# Loss of unilateral gain through series port resistances, and its inversion

## Result

Port currents are counted into the two-port, so that $V_1=Z_{11}I_1+Z_{12}I_2$ and $V_2=Z_{21}I_1+Z_{22}I_2$, with $R_{ij}=\operatorname{Re}Z_{ij}$. Mason's unilateral gain, as a power ratio, is

$$U=\frac{|Z_{21}-Z_{12}|^2}{4\Delta},\qquad \Delta=R_{11}R_{22}-R_{12}R_{21}.$$

The premises are a linear two-port at one frequency with $R_{11}$, $R_{22}$ and $\Delta$ positive and with $Z_{21}\ne Z_{12}$. Resistances $r_1$ and $r_2$ in series with ports 1 and 2 lower the gain to $U'$, where

$$\frac{U}{U'}=1+\frac{r_1R_{22}+r_2R_{11}+r_1r_2}{\Delta}.$$

**Inversion.** Let $U_0$ be the gain without added resistance, $U_1$ with $r_1$ alone, $U_2$ with $r_2$ alone and $U_{12}$ with both. With $g_k=U_0/U_k$, define

$$a=g_1-1,\qquad b=g_2-1,\qquad w=g_{12}-g_1-g_2+1.$$

For nonzero $r_1$ and $r_2$,

$$R_{11}=\frac{b\,r_1}{w},\quad R_{22}=\frac{a\,r_2}{w},\quad \Delta=\frac{r_1r_2}{w},$$

$$R_{12}R_{21}=\frac{r_1r_2(ab-w)}{w^2},\quad |Z_{21}-Z_{12}|=2\sqrt{\frac{U_0r_1r_2}{w}}.$$

## Problem

A thin-film transistor with an oxide channel is operated in common source at 500 MHz. Port 1 is gate to source, port 2 is drain to source. Four versions differ in their electrodes: a more resistive gate electrode adds $r_1=$ 300 Ω at port 1, and a more resistive drain electrode adds $r_2=$ 600 Ω at port 2. The model takes these additions as purely series resistances and the rest of the transistor as unchanged.

The following values are made for the exercise and rounded as data are.

| Version | Added resistance | Unilateral gain |
|---|---|---|
| 0 | none | 24.8 |
| 1 | $r_1$ | 3.02 |
| 2 | $r_2$ | 4.27 |
| 12 | $r_1$ and $r_2$ | 1.49 |

Each gain has a relative standard uncertainty of 1 %, rounding included, and each added resistance one of 1 %. All six errors are independent. Find the impedance quantities of version 0 that these data determine, with their uncertainties.

## Answer

The data give $a=$ 7.21, $b=$ 4.81 and $w=$ 3.62. Hence:

| Quantity of version 0 | Value | Relative standard uncertainty |
|---|---|---|
| $R_{11}$ | 398 Ω | 5.9 % |
| $R_{22}$ | 1190 Ω | 6.0 % |
| $\Delta$ | 4.97 × 10⁴ Ω² | 5.6 % |
| $R_{12}R_{21}$ | 4.25 × 10⁵ Ω² | 13 % |
| $\lvert Z_{21}-Z_{12}\rvert$ | 2220 Ω | 2.8 % |

## Proof of the gain reduction

The voltage across $r_1$ is $r_1I_1$ and that across $r_2$ is $r_2I_2$. The new impedance matrix therefore has the diagonal elements $Z_{11}+r_1$ and $Z_{22}+r_2$ and the old off-diagonal elements. The numerator of $U$ is unchanged, while $\Delta$ becomes

$$\Delta'=(R_{11}+r_1)(R_{22}+r_2)-R_{12}R_{21}=\Delta+r_1R_{22}+r_2R_{11}+r_1r_2.$$

Since $U/U'=\Delta'/\Delta$, the stated ratio follows.

## Proof of the inversion

Setting $r_2=0$, then $r_1=0$, gives

$$a=\frac{r_1R_{22}}{\Delta},\qquad b=\frac{r_2R_{11}}{\Delta}.$$

With both resistances present, $g_{12}=1+a+b+r_1r_2/\Delta$, so that $w=r_1r_2/\Delta$. This yields $\Delta$, and then $R_{22}=a\Delta/r_1$ and $R_{11}=b\Delta/r_2$. The remaining two formulas follow from $R_{12}R_{21}=R_{11}R_{22}-\Delta$ and $|Z_{21}-Z_{12}|^2=4U_0\Delta$.

The cross term $r_1r_2$ sets the impedance scale. Versions 0, 1 and 2 by themselves give the ratios $R_{22}/\Delta$ and $R_{11}/\Delta$, which stay the same when $R_{11}$, $R_{22}$ and $\Delta$ are all multiplied by one factor.

The four gains depend on the impedance matrix through $R_{11}$, $R_{22}$, $R_{12}R_{21}$ and $|Z_{21}-Z_{12}|$. They therefore do not determine $R_{12}$ and $R_{21}$ separately.

## Propagation of errors

Let $\delta_k$ be the relative error of $U_k$, and $\rho_1,\rho_2$ those of $r_1,r_2$. To first order, $dg_k=g_k(\delta_0-\delta_k)$. Therefore

$$da=g_1(\delta_0-\delta_1),\qquad db=g_2(\delta_0-\delta_2),$$

$$dw=(w-1)\delta_0+g_1\delta_1+g_2\delta_2-g_{12}\delta_{12}.$$

The coefficient of $\delta_0$ uses $g_{12}-g_1-g_2=w-1$. Logarithmic differentiation of the inversion formulas gives

$$\frac{d\Delta}{\Delta}=\rho_1+\rho_2-\frac{dw}{w},$$

$$\frac{dR_{11}}{R_{11}}=\rho_1+\frac{db}{b}-\frac{dw}{w},\qquad \frac{dR_{22}}{R_{22}}=\rho_2+\frac{da}{a}-\frac{dw}{w}.$$

For $P=R_{12}R_{21}$ and $T=|Z_{21}-Z_{12}|$, with $m=R_{11}R_{22}/P=ab/(ab-w)$,

$$\frac{dP}{P}=m\left(\frac{dR_{11}}{R_{11}}+\frac{dR_{22}}{R_{22}}\right)-(m-1)\frac{d\Delta}{\Delta},\qquad \frac{dT}{T}=\frac12\left(\delta_0+\frac{d\Delta}{\Delta}\right).$$

Collecting terms gives these coefficients of the gain errors:

| Relative error of | $\delta_0$ | $\delta_1$ | $\delta_2$ | $\delta_{12}$ |
|---|---|---|---|---|
| $R_{11}$ | 0.48 | -2.27 | -2.81 | 4.59 |
| $R_{22}$ | 0.41 | -3.40 | -1.60 | 4.59 |
| $\Delta$ | -0.72 | -2.27 | -1.60 | 4.59 |
| $P$ | 1.09 | -6.07 | -4.74 | 9.72 |
| $T$ | 0.14 | -1.13 | -0.80 | 2.30 |

Let $s^2$ be the sum of the squared coefficients in a row, $u$ the relative uncertainty of a gain and $v$ that of an added resistance. Independence gives the relative variance $s^2u^2+nv^2$. Here $n=1$ for $R_{11}$ and $R_{22}$, $n=2$ for $\Delta$ and $P$, and $n=1/2$ for $T$. These variances give the uncertainties in the answer.

A relative error common to all four gains cancels in the ratios $g_k$ and leaves $R_{11}$, $R_{22}$, $\Delta$ and $P$ unchanged. In $T$ half of it remains, through the factor $\sqrt{U_0}$.

For $\Delta$, the coefficient of $\delta_{12}$ is

$$\frac{g_{12}}{w}=1+\frac{R_{11}}{r_1}+\frac{R_{22}}{r_2}+\frac{\Delta}{r_1r_2}.$$

It falls towards 1 as both added resistances grow. Larger additions thus reduce the amplification of the error in $U_{12}$.

The uncertainties of $R_{12}R_{21}$, $\Delta$ and $|Z_{21}-Z_{12}|$ fall steeply at first and then flatten as both added resistances are multiplied by a common factor $\lambda$, with $\lambda=1$ for the exercise. The plot keeps version 0 as found above, with relative uncertainties of 1 % for each gain and 1 % for each added resistance.

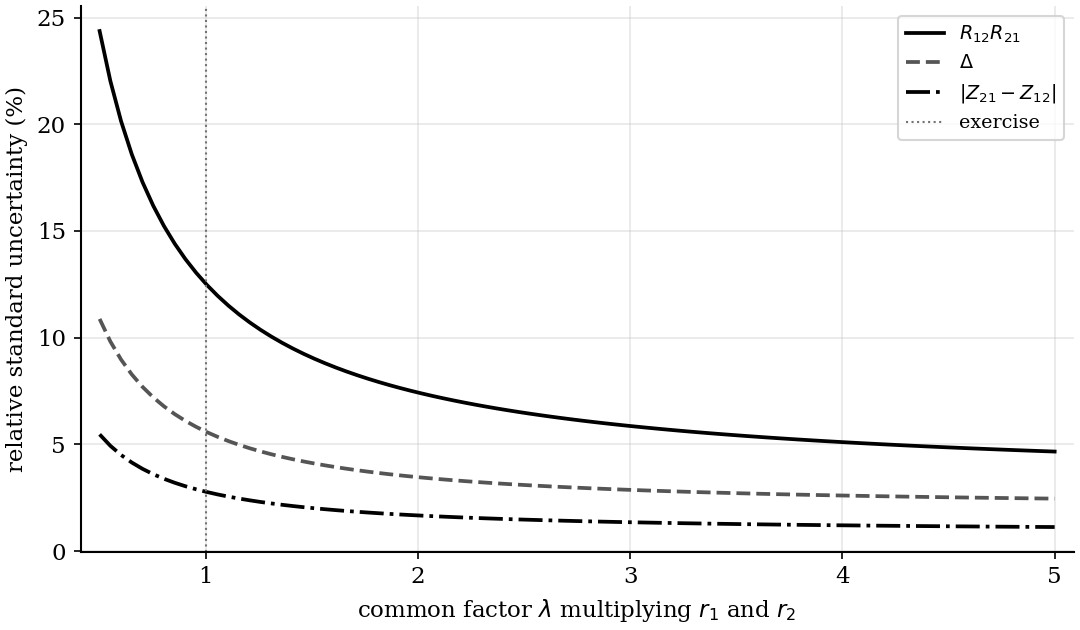

## A prediction that tests the model

Four gains fix four unknowns, so apart from inequalities such as $w>0$, reproducing them does not test the premise of purely series additions. A fifth version with $r_1/2$ and $r_2/2$ does. Its predicted gain is

$$U_{\mathrm h}=\frac{U_0}{1+a/2+b/2+w/4},$$

which is 3.13 for the data above.